# Diffusion-limited growth of a spherical Sb crystal in Ge-Sb

An Sb crystal growing in a Ge-Sb matrix poorer in Sb than itself needs diffusion to bring Sb to its surface. For a spherical Sb crystal in a Ge-Sb matrix richer in Sb than the composition held at the crystal surface, this transport leads to a parabolic law, $R^2\propto t$. The derivation below finds the law and its prefactor, then applies them to a model crystal.

## 1. Premises and conventions

Let $c(r,t)$ be the number of Sb atoms per volume in the matrix at distance $r$ from the crystal centre. The crystal has radius $R(t)$, so the matrix occupies $r>R(t)$. The premises are:

1. The problem has spherical symmetry, and the matrix is unbounded. Other crystals and film surfaces are absent from the model.
2. Crystal and matrix have the same total number of atoms per volume, $n_0$. Hence $c=n_0x$, where $x$ is the atomic fraction of Sb, and growth drives no bulk flow.
3. Sb moves in the matrix by Fick's law with a constant interdiffusion coefficient $D$. Ge moves in the opposite direction at an equal rate, which keeps $n_0$ constant.
4. The crystal has a uniform, constant concentration $c_{\rm crystal}$, with no diffusion inside it.
5. The matrix at the interface has a constant concentration $c_i$. It depends on neither the radius nor the growth speed, so capillarity and interface kinetics are left out.
6. Growth starts from zero radius at $t=0$ in a uniform matrix of concentration $c_{\rm far}$. Far from the crystal this value persists.
7. The concentrations obey $c_i<c_{\rm far}<c_{\rm crystal}$.

The driving force enters through the dimensionless supersaturation

$$S=\frac{c_{\rm far}-c_i}{c_{\rm crystal}-c_i}.$$

By premise 7, $0<S<1$. By premise 2, the factor $n_0$ cancels, so atomic fractions may replace concentrations in $S$.

## 2. Two balances

**Balance in the matrix.** The outward flux density of Sb is $J=-D\,\partial c/\partial r$. A thin shell between $r$ and $r+dr$ has volume $4\pi r^2dr$. Its Sb content changes by the difference between the flow through its inner and outer faces:

$$4\pi r^2\,dr\,\frac{\partial c}{\partial t}=-\frac{\partial}{\partial r}\left(4\pi r^2J\right)dr.$$

Inserting Fick's law and dividing by $4\pi r^2dr$ gives

$$\frac{\partial c}{\partial t}=D\left(\frac{\partial^2c}{\partial r^2}+\frac{2}{r}\frac{\partial c}{\partial r}\right),\qquad r>R(t). \tag{1}$$

**Balance at the interface.** During $dt$ the interface advances by $dR$. The shell it sweeps has volume $4\pi R^2dR$, and its concentration must rise from $c_i$ to $c_{\rm crystal}$. The crystal supplies no diffusive flux, so the Sb comes from the inward flux in the matrix, $D\,\partial c/\partial r$ at $r=R$. Equating demand and supply and dividing by $4\pi R^2dt$ yields

$$\left(c_{\rm crystal}-c_i\right)\frac{dR}{dt}=D\left.\frac{\partial c}{\partial r}\right|_{r=R}. \tag{2}$$

The sign is consistent: the concentration rises outward from $c_i$ to $c_{\rm far}$, so the right side is positive and the crystal grows.

The remaining conditions are

$$c(R,t)=c_i,\qquad c(\infty,t)=c_{\rm far},\qquad c(r,0)=c_{\rm far},\qquad R(0)=0. \tag{3}$$

## 3. Reduction to one variable

The premises contain no fixed length. The length that can be built from $D$ and $t$ is $\sqrt{Dt}$. This suggests a solution whose shape stays fixed when distances are measured in that unit:

$$c(r,t)=f(\eta),\qquad \eta=\frac{r}{2\sqrt{Dt}},\qquad R(t)=2q\sqrt{Dt}. \tag{4}$$

The number $q>0$ is still unknown. The interface sits at the fixed value $\eta=q$. The form is a trial solution, justified once all equations and conditions are met.

The chain rule supplies the derivatives, with a prime denoting $d/d\eta$:

$$\frac{\partial c}{\partial t}=-\frac{\eta}{2t}f',\qquad
\frac{\partial c}{\partial r}=\frac{f'}{2\sqrt{Dt}},\qquad
\frac{\partial^2c}{\partial r^2}=\frac{f''}{4Dt}.$$

Since $r=2\eta\sqrt{Dt}$, the curvature term is

$$\frac{2}{r}\frac{\partial c}{\partial r}=\frac{f'}{2\eta Dt}.$$

Substitute these into equation (1) and multiply by $4t$:

$$-2\eta f'=f''+\frac{2}{\eta}f',
\qquad\text{or}\qquad
f''+\left(2\eta+\frac{2}{\eta}\right)f'=0. \tag{5}$$

Time has dropped out, as the trial form requires.

## 4. The concentration profile

Multiplying equation (5) by $\eta^2e^{\eta^2}$ turns its left side into a total derivative:

$$\frac{d}{d\eta}\left(\eta^2e^{\eta^2}f'\right)=0.$$

Therefore, with a constant $A$,

$$f'(\eta)=A\frac{e^{-\eta^2}}{\eta^2}. \tag{6}$$

Define the integral from $\eta$ to infinity,

$$F(\eta)=\int_\eta^\infty\frac{e^{-s^2}}{s^2}\,ds.$$

Integration by parts, with $1/s^2$ as the factor to be integrated, gives

$$F(\eta)=\left[-\frac{e^{-s^2}}{s}\right]_\eta^\infty-2\int_\eta^\infty e^{-s^2}ds
=\frac{e^{-\eta^2}}{\eta}-\sqrt{\pi}\,\operatorname{erfc}(\eta). \tag{7}$$

Here $\operatorname{erfc}(\eta)=(2/\sqrt\pi)\int_\eta^\infty e^{-s^2}ds$ is the complementary error function.

Integrating equation (6) from $\eta$ to infinity and using $f(\infty)=c_{\rm far}$ gives $f(\eta)=c_{\rm far}-AF(\eta)$. The condition $f(q)=c_i$ then fixes $A=(c_{\rm far}-c_i)/F(q)$, so

$$c(r,t)=c_{\rm far}-\left(c_{\rm far}-c_i\right)\frac{F(\eta)}{F(q)}. \tag{8}$$

At any fixed $r>0$, $\eta\to\infty$ as $t\to0$, and $F(\eta)\to0$. The initial concentration is therefore $c_{\rm far}$, as required. Equation (4) also gives $R(0)=0$. The interface balance is the one requirement left, and it determines $q$.

## 5. The equation for the growth coefficient

From equation (4), the interface speed is

$$\frac{dR}{dt}=q\sqrt{\frac{D}{t}}.$$

The inward flux density at the interface follows from equation (6) and the value of $A$:

$$D\left.\frac{\partial c}{\partial r}\right|_{r=R}
=\frac{1}{2}\sqrt{\frac{D}{t}}\;\frac{c_{\rm far}-c_i}{F(q)}\,\frac{e^{-q^2}}{q^2}.$$

Both expressions carry the factor $\sqrt{D/t}$. It cancels in equation (2), leaving

$$\left(c_{\rm crystal}-c_i\right)q=\frac{c_{\rm far}-c_i}{2q^2e^{q^2}F(q)}.$$

Solve for the supersaturation:

$$S=2q^3e^{q^2}F(q).$$

Finally, insert equation (7). The first term of $F(q)$ contributes $2q^2$, and the second contributes $-2\sqrt\pi\,q^3e^{q^2}\operatorname{erfc}(q)$. Hence

$$\boxed{R=2q\sqrt{Dt},\qquad
2q^2\left[1-\sqrt{\pi}\,q\,e^{q^2}\operatorname{erfc}(q)\right]=S.} \tag{9}$$

The coefficient $q$ depends on the three concentrations through $S$ alone. Diffusivity sets the time scale without changing $q$.

## 6. One growth coefficient for each supersaturation

Call the left side of the second equation in (9) $G(q)$. To see how it varies, return to $G(q)=2q^3e^{q^2}F(q)$ and substitute $s^2=q^2+u$ in the integral for $F(q)$. Then $ds=du/(2\sqrt{q^2+u})$, and

$$G(q)=q^3\int_0^\infty\frac{e^{-u}}{(q^2+u)^{3/2}}\,du
=\int_0^\infty e^{-u}\left(1+\frac{u}{q^2}\right)^{-3/2}du. \tag{10}$$

For every $u>0$, the factor in parentheses decreases as $q$ increases, so its power $-3/2$ increases. Thus $G(q)$ increases strictly with $q$.

The integrand lies between zero and $e^{-u}$, which has a finite integral. Dominated convergence therefore permits the limits to be taken inside the integral: $G\to0$ as $q\to0$, and $G\to1$ as $q\to\infty$. Since $G$ is continuous, each $S$ between 0 and 1 has one positive root $q$. This also makes the numerical solution simple: if a trial $q$ gives $G(q)<S$, the root is larger; if it gives $G(q)>S$, the root is smaller.

The upper limit has a direct meaning. As $c_{\rm far}$ approaches $c_{\rm crystal}$, $S$ approaches 1, and the crystal needs ever less enrichment relative to the distant matrix. For large $q$, expansion of the integrand in (10) gives

$$1-S=\frac{3}{2q^2}+O(q^{-4}),$$

because $\int_0^\infty ue^{-u}du=1$. The leading growth law near this limit is therefore $R^2\simeq6Dt/(1-S)$.

## 7. The small-supersaturation law

As $S\to0$, the root $q$ also tends to zero. The bracket in equation (9) then tends to 1, so $2q^2/S\to1$. Since $R^2=4q^2Dt$, the leading law is

$$R^2\simeq2SDt\qquad(S\to0). \tag{11}$$

The next term shows how the approximation begins to depart from the full result. Because $e^{q^2}\operatorname{erfc}(q)=1+O(q)$,

$$S=2q^2-2\sqrt\pi\,q^3+O(q^4).$$

In the cubic term, the leading result $q\simeq\sqrt{S/2}$ may be used. This gives

$$2q^2=S\left[1+\sqrt{\frac{\pi S}{2}}+O(S)\right],$$

and hence

$$R^2=2SDt\left[1+\sqrt{\frac{\pi S}{2}}+O(S)\right]. \tag{12}$$

The correction contains $\sqrt S$, so it falls more slowly than $S$ itself. Its sign also holds beyond the expansion. For $q>0$, the subtracted term in equation (9) is positive, which means $S<2q^2$. Equation (11) thus underestimates the radius at a given time for every $S$ between 0 and 1, and overestimates the time needed to reach a given radius.

The full solution (9) is compared with the small-$S$ law (11) and with its first correction from equation (12) in the plot of $R^2/(2Dt)=2q^2$ against $S$; in this scaled form the curves depend on no other parameter. They draw together at small $S$. Towards larger $S$ the full solution rises above both approximations, and the corrected law stays closer to it than the leading law does.

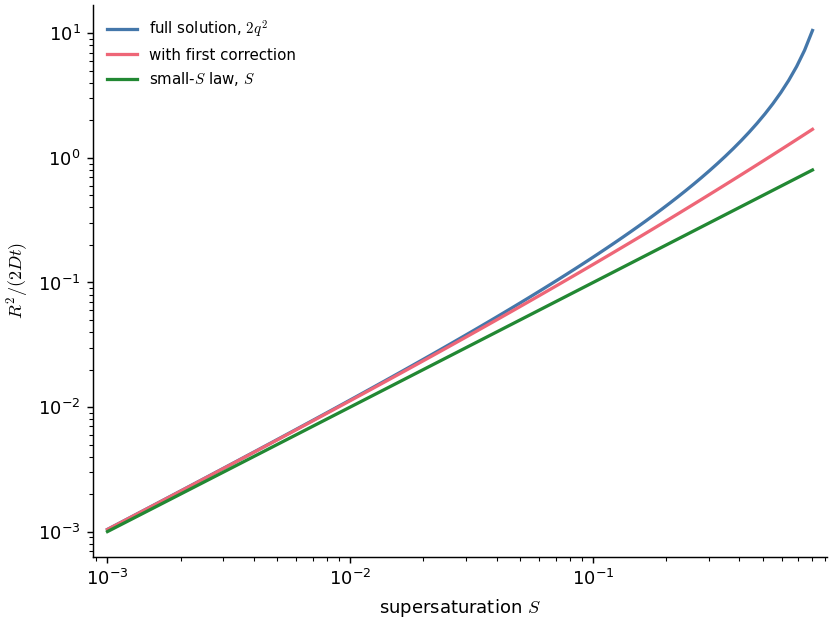

The profile explains the small-$S$ law. Let $\rho=r/R$ be fixed, so that $\eta=q\rho$. Equation (7) gives $qF(q\rho)\to1/\rho$ as $q\to0$, and equation (8) becomes

$$c\simeq c_{\rm far}-\left(c_{\rm far}-c_i\right)\frac{R}{r}.$$

This is the steady diffusion profile around a sphere of radius $R$. Its gradient at the surface is $(c_{\rm far}-c_i)/R$. Equation (2) then reads $dR/dt=SD/R$, which integrates to $R^2=2SDt$. The small-$S$ law therefore treats the profile as steady at each instant, while equation (9) retains the motion of the interface and the time needed to deplete the matrix.

## 8. A check by counting atoms

The crystal holds more Sb than the same volume of the original matrix did. That excess must equal the total deficit outside:

$$\frac{4\pi}{3}R^3\left(c_{\rm crystal}-c_{\rm far}\right)
=\int_R^\infty4\pi r^2\left(c_{\rm far}-c\right)dr. \tag{13}$$

To test the solution, write $r=R\eta/q$ and use equation (8). The right side becomes

$$4\pi\frac{R^3}{q^3}\,\frac{c_{\rm far}-c_i}{F(q)}\int_q^\infty\eta^2F(\eta)\,d\eta.$$

Integrate by parts, using $F'(\eta)=-e^{-\eta^2}/\eta^2$:

$$\int_q^\infty\eta^2F(\eta)\,d\eta
=-\frac{q^3F(q)}{3}+\frac13\int_q^\infty\eta e^{-\eta^2}d\eta
=-\frac{q^3F(q)}{3}+\frac{e^{-q^2}}{6}.$$

Since $S=2q^3e^{q^2}F(q)$, the last term equals $q^3F(q)/(3S)$. The total deficit is therefore

$$\frac{4\pi}{3}R^3\left(c_{\rm far}-c_i\right)\left(\frac1S-1\right).$$

By the definition of $S$, $(c_{\rm far}-c_i)/S=c_{\rm crystal}-c_i$. Subtracting $c_{\rm far}-c_i$ leaves $c_{\rm crystal}-c_{\rm far}$, which proves equation (13). The solution conserves Sb over the whole system as well as at the interface.

## 9. From radius to time and speed

For a target radius, equation (9) is more convenient in the forms

$$t=\frac{R^2}{4q^2D},\qquad
\frac{dR}{dt}=\frac{R}{2t}=\frac{2q^2D}{R}. \tag{14}$$

At fixed $D$ and $S$, doubling the target radius multiplies the time by four and halves the final speed. The crystal slows because the concentration gradient at its surface falls as $1/R$. At fixed radius and $S$, the time varies as $1/D$.

## 10. Numerical illustration: a model Sb crystal in Ge-Sb

Consider a uniform model Ge-Sb matrix with an Sb atomic fraction of 0.90. How long does a single Sb crystal take to grow from zero radius to 10 nm?

The model uses three assumed parameters: an Sb fraction of 0.85 in the matrix at the interface, an Sb fraction of 1 in the crystal, and an interdiffusion coefficient of 10⁻¹⁰ m²/s. The results below belong to this model.

**Step 1: supersaturation.** The far-field excess over the interface is 0.050, and the crystal excess over the interface is 0.15. Their ratio is $S=$ 0.333.

**Step 2: growth coefficient.** Solving equation (9) numerically gives $q=$ 0.6867. Hence $2q^2=$ 0.943, compared with the small-$S$ estimate $2q^2\simeq S=$ 0.333.

**Step 3: growth time.** Equation (14) gives $t=$ 530 ns. At that moment the interface speed is 0.00943 m/s.

**Step 4: comparison with the small-$S$ law.** Equation (11) would give 1500 ns, longer by a factor of 2.83. Including the first correction in equation (12), without the higher terms, gives 870 ns. It lies between the other two times.

**Step 5: profile and atom count.** At a distance $r=2R$ from the centre, the Sb deficit is 0.0562 of its interface value, below the one half given by the steady profile. The integrated deficit in the matrix is $n_0$ times 419 nm³. The Sb excess in the crystal is $n_0$ times 419 nm³, in agreement with equation (13).

For this model, the full spherical solution therefore gives a growth time of **530 ns** to reach a radius of 10 nm.